Dear colleague,

In a slow collision an electron passes between two adiabatic states of equal symmetry with a probability fixed by a complex internuclear distance at which their energies coincide. I will derive this probability twice, by continuing the wave function into complex time and by Fourier transforming the equations for the adiabatic amplitudes. Then I will set out what each route assumes and apply the result to your case, the ionisation of hydrogen by protons.

The common ground

The nuclei follow the straight line R(t) = √(b² + v²t²), with impact parameter b and speed v. The electron's Hamiltonian is that of two Coulomb centres a distance R apart. I keep two states of equal symmetry and omit their coupling to other states, the rotation of the axis and the electron's translation with the nuclei. In a real orthonormal basis, treated as independent of R, the two components of the wave function ψ obey

iħ dψ₁/dt = εψ₁ + gψ₂,   iħ dψ₂/dt = gψ₁ − εψ₂.

The mean energy Ē(R) has been removed as a common phase. I take Ē, ε and g to be analytic in R and real on the real axis. The adiabatic energies are

E± = Ē ± ΔE/2,   ΔE² = 4(ε + ig)(ε − ig),

with ΔE > 0 for real R. Writing ε = ½ΔE cos θ and g = ½ΔE sin θ, the eigenvectors are

|+⟩ = (cos ½θ, sin ½θ),   |−⟩ = (−sin ½θ, cos ½θ).

Suppose that one factor of ΔE² has a simple zero at Rc = R₁ + iR₂, with R₁ and R₂ positive, and that the other does not vanish there. Reversing a basis vector reverses g, so I may take the vanishing factor to be ε + ig. Near this point ΔE ∝ √(R − Rc), and one circuit of Rc turns E₊ into E₋. The two energies are thus sheets of one analytic function, joined at a square-root branch point: this is the hidden crossing.

The trajectory reaches Rc at the complex time tc = √(Rc² − b²)/v, taken in the first quadrant. Define the phase w(t) = (1/ħ)∫ΔE dt, counted from a real time on the outward passage at which R = R₀, and put wc = w(tc) and s = w − wc. Since dt = dR/[v√(1 − b²/R²)],

|Im wc| = D/(ħv),
D = |Im ∫ from R₀ to Rc of ΔE(R) dR/√(1 − b²/R²)|.   (1)

Any real R₀ ≥ b gives the same D, because a real stretch of the trajectory adds nothing to the imaginary part. For b ≤ R₁ you may therefore start at R₀ = Re Rc. As R(t) is even, the mirror point −tc* on the inward passage has the same D.

I consider one isolated passage. By this I mean that Im wc > 0, that along this part of the trajectory the strip 0 ≤ Im w ≤ Im wc contains no singular point besides wc, and that the coupling between the states dies away at both ends of the strip. I take v → 0 with b fixed, so that D ≫ ħv and the ends recede to Re s = ±∞. Write

ψ = a exp(iw/2)|−⟩ + c exp(−iw/2)|+⟩,   (2)

with a = 1 and c = 0 before the passage. We want p = |c|² after it.

First route: continuation around the branch point

Put u = ψ₁ + iψ₂, z = ψ₁ − iψ₂ and G = ε − ig. With primes for time derivatives, the equations of motion become

iħu′ = (ε + ig)z,   iħz′ = Gu.

Eliminating u and substituting z = χ√G gives

χ″ + [Ω² + G″/(2G) − 3G′²/(4G²)]χ = 0,   Ω = ΔE/(2ħ).

Each time derivative of G brings a factor v, so the two terms containing G are of order v², and they are regular at tc. Over a passage lasting a time of order 1/v they change the phase by an amount of order v, and I drop them. What remains, χ″ + Ω²χ = 0, has a simple turning point at tc.

Its WKB solutions are Ω^(−1/2) exp(±iw/2). To identify them, note that G = ħΩ exp(−iθ), while z equals exp(−iθ/2) for |+⟩ and −i exp(−iθ/2) for |−⟩. Equation (2) then reads

χ ∝ Ω^(−1/2) [a exp(iw/2) + ic exp(−iw/2)].   (3)

I follow this solution along the level line Im w = Im wc. There s is real and neither wave grows relative to the other, so each keeps its coefficient as long as |s| ≫ 1.

Near tc write Ω² = λ³(t − tc) and ζ = λ(t − tc). Then

d²χ/dζ² + ζχ = 0,   s = (4/3)ζ^(3/2).

Since λ³ ∝ v, we have ζ ∝ v^(−2/3)(R − Rc). As v → 0 there is consequently a region where |ζ| is large while Ω² is still linear, and there the solutions of this Airy equation can be matched to (3).

Choose the cube root λ so that the future half of the level line is arg ζ = 0. The past half, reached by going below tc on the side of the real axis, has arg s = −π and hence arg ζ = −2π/3. With N = exp(−iπ/4)/(2√π), the asymptotic forms of the Airy function on these two rays are

past:   Ai(−ζ) ≈ N ζ^(−1/4) exp(is/2),
future:   Ai(−ζ) ≈ N ζ^(−1/4) [exp(is/2) + i exp(−is/2)].

The first contains no upper-state wave, so Ai(−ζ) meets our initial condition. Multiply both lines by exp(iwc/2), use s = w − wc and compare with (3). After the passage c = exp(iwc). The coupling has died away at the end of the strip, so this value also holds on the real axis, and by (1)

p = exp(−2D/(ħv)).   (4)

Now carry the incoming wave over the top of tc instead, from arg ζ = −2π/3 to −2π. Compared with its value at arg ζ = 0, s has changed sign and ζ^(−1/4) has gained a factor i, which reproduces the second term of the future form. The transition amplitude is therefore the incoming wave continued around Rc onto the other sheet.

Second route: Fourier transform of the amplitude equations

Start again from (2) and insert it into the equations of motion. Since d|+⟩/dθ = ½|−⟩ and d|−⟩/dθ = −½|+⟩,

dc/dw = κ exp(iw) a,   da/dw = −κ exp(−iw) c,   κ = ½ dθ/dw.

The function exp(2iθ) = (ε + ig)/(ε − ig) has a simple zero at tc, and s ∝ (t − tc)^(3/2). Hence θ is (ln s)/(3i) plus a function regular in R at Rc, and the coupling has a pole:

κ = γ/(is) + remainder,   γ = 1/6.

Because R − Rc ∝ (vs)^(2/3), the remainder is of order v^(2/3) at fixed s. Shift the path upward through the strip until it runs a fixed distance below s = 0. On this path exp(±is) is bounded, so no exponentially large factor multiplies the remainder, and I drop it as v → 0. With c = B exp(iw),

dB/ds + iB = −iγa/s,   da/ds = iγB/s,

where a → 1 and B → 0 as Re s → −∞.

For Im s < 0 we have 1/s = i∫exp(−iks) dk, with k running from 0 to ∞. Over the same range I write

a = 1 + ∫α(k) exp(−iks) dk,   B = −iγ∫f(k) exp(−iks) dk.

Differentiation by s multiplies a transform by −ik. By the convolution theorem, division by s replaces it by i times its integral from 0 to k. The two equations become

(1 − k)f(k) = 1 + ∫₀ᵏ α(q) dq,   kα(k) = −γ²∫₀ᵏ f(q) dq.

Insert f = Σ fₘkᵐ and compare powers of k:

f₀ = 1,   fₘ = (1 − γ²/m²) fₘ₋₁.

This is the hypergeometric series ₂F₁(1 + γ, 1 − γ; 1; k), which is analytic in the plane cut from k = 1 to ∞. By Euler's product for the sine, the coefficients tend to

L = sin(πγ)/(πγ),

and fₘ − L falls as 1/m. Near k = 1, therefore, f is the pole L/(1 − k) plus a logarithmic singularity.

Let the k path pass above k = 1. For Re s → −∞ it can be turned into the upper half plane, where exp(−iks) decays; both integrals then vanish, as the initial condition requires. For Re s → +∞ it must be turned downward, and it wraps clockwise around k = 1. The end point k = 0 and the logarithm give terms that vanish as 1/s. The pole, with residue −L, leaves

B → (−iγ)(−2πi)(−L) exp(−is) = 2 sin(πγ) exp(−is).

Thus c = 2 sin(πγ) exp(iwc). With γ = 1/6 the prefactor is 1, and we recover (4), with the same phase of c as before. First-order perturbation theory sets a = 1, hence fₘ = 1, and gives the prefactor 2πγ = π/3. Since γ does not decrease with v, the higher orders are needed however slow the collision.

What each route assumes

Both routes assume a classical straight trajectory, two states, an analytic Hamiltonian, a simple zero of ΔE², an isolated passage and the limit v → 0. Isolation means that p is the contribution of one branch point. It excludes interference between the inward and outward passages and any contribution from the branch points t = ±ib/v of R(t).

The first route works with the gap. It assumes that the WKB waves hold along the level line away from tc, and that their region overlaps the one where Ω² is linear. It makes no expansion in the coupling κ, and its unit prefactor comes from the Airy connection formula.

The second route works with the rotation of the eigenvectors. It needs no WKB matching, but assumes that the pole of κ determines the transition, and it sums that pole's effect to all orders. It also shows what rests on the simple zero. If ε + ig had a zero of order j, then θ would contain j ln(t − tc)/(2i), with s ∝ (t − tc)^(1 + j/2). This gives γ = j/[2(j + 2)], so a double zero would multiply (4) by 4 sin²(π/4) = 2.

The Landau–Zener limit

Let Rc lie so near the real axis that ε and g are linear in R over the distance R₂. A constant rotation of the basis puts the whole slope into ε, so that ε = F(R − R₁)/2 and g = V, with F and V constant and R₂ = 2|V/F|. If also R₂ ≪ R₁ − b, the square root in (1) can be held at its value at R₁. On R = R₁ + iy the gap is √(4V² − F²y²), and its integral from y = 0 to R₂ is the area of a quarter ellipse, πV²/|F|. Then (4) becomes the Landau–Zener formula

p = exp(−2πV²/(ħ|F|vᵣ)),   vᵣ = v√(1 − b²/R₁²).

Protons on hydrogen

For H⁺ + H(1s) the initial state is an equal superposition of the even state 1sσ and the odd state 2pσ, named by their united-atom orbitals, so 2pσ carries the weight 1/2. S-series promotion is the climb 2pσ → 3pσ → 4pσ → … into the continuum, through a chain of branch points joining npσ to (n + 1)pσ. I take this chain as a premise, count a single climb on the inward passage and assume that its steps are independent. Their probabilities multiply, so the ionisation probability is

P = ½ exp(−2Dₛ/(ħv)),   Dₛ = D₂ + D₃ + …,   (5)

where Dₙ is (1) evaluated for step n.

To give you numbers I assume the model gaps

ΔEₙ(R) = Δₙ √((R − R₁)² + R₂²)/|Rc|,   Δₙ = 2Eₕ[1/n² − 1/(n + 1)²],

with Eₕ the hartree. Each has a square-root branch point at Rc and equals, at R = 0, the level spacing of the united atom of nuclear charge 2. For every step I assume R₁ = 0.8 a₀ and R₂ = 1.0 a₀, with a₀ the Bohr radius. Coincident points are not isolated, and Δₙ → 0 violates Dₙ ≫ ħv on the upper steps. Using (4) for each step is therefore a further assumption, and the numbers belong to the model.

The Δₙ from n = 2 upward sum to Eₕ/2, so Dₛ is (1) for a single gap with Δₙ replaced by Eₕ/2. At b = 0 the quarter ellipse gives

Dₛ = πEₕR₂²/(8|Rc|) = 0.307 Eₕa₀.

Integrating (1) numerically for other b, and taking protons of mass M and energy ½Mv² on atoms at rest, I find:

b/a₀ | Dₛ/(Eₕa₀) | P at 250 eV | P at 500 eV | P at 1000 eV
0 | 0.307 | 0.0011 | 0.0066 | 0.023
0.5 | 0.337 | 5.9 × 10⁻⁴ | 0.0043 | 0.017
1.0 | 0.446 | 6.6 × 10⁻⁵ | 9.1 × 10⁻⁴ | 0.0058

Dₛ grows with b across these rows, so the promotion favours close collisions. At fixed b, equation (5) makes ln P a straight line in 1/v with slope −2Dₛ/ħ, and from that slope you obtain the sum of the integrals (1) along the chain.

The three straight lines in the figure fan out as the collision slows, the steepest belonging to the largest impact parameter, so the preference for close collisions is strongest at low speed. They show P from (5) on a logarithmic scale against 1/v for b = 0, 0.5 a₀ and 1.0 a₀, with the model's R₁ = 0.8 a₀ and R₂ = 1.0 a₀ held fixed. The vertical lines mark the three proton energies of the table.

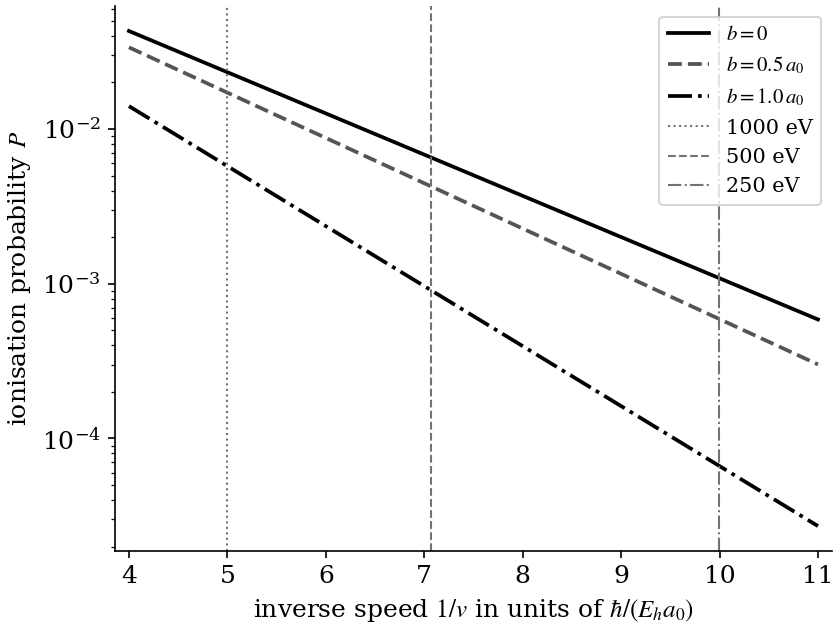

With best wishes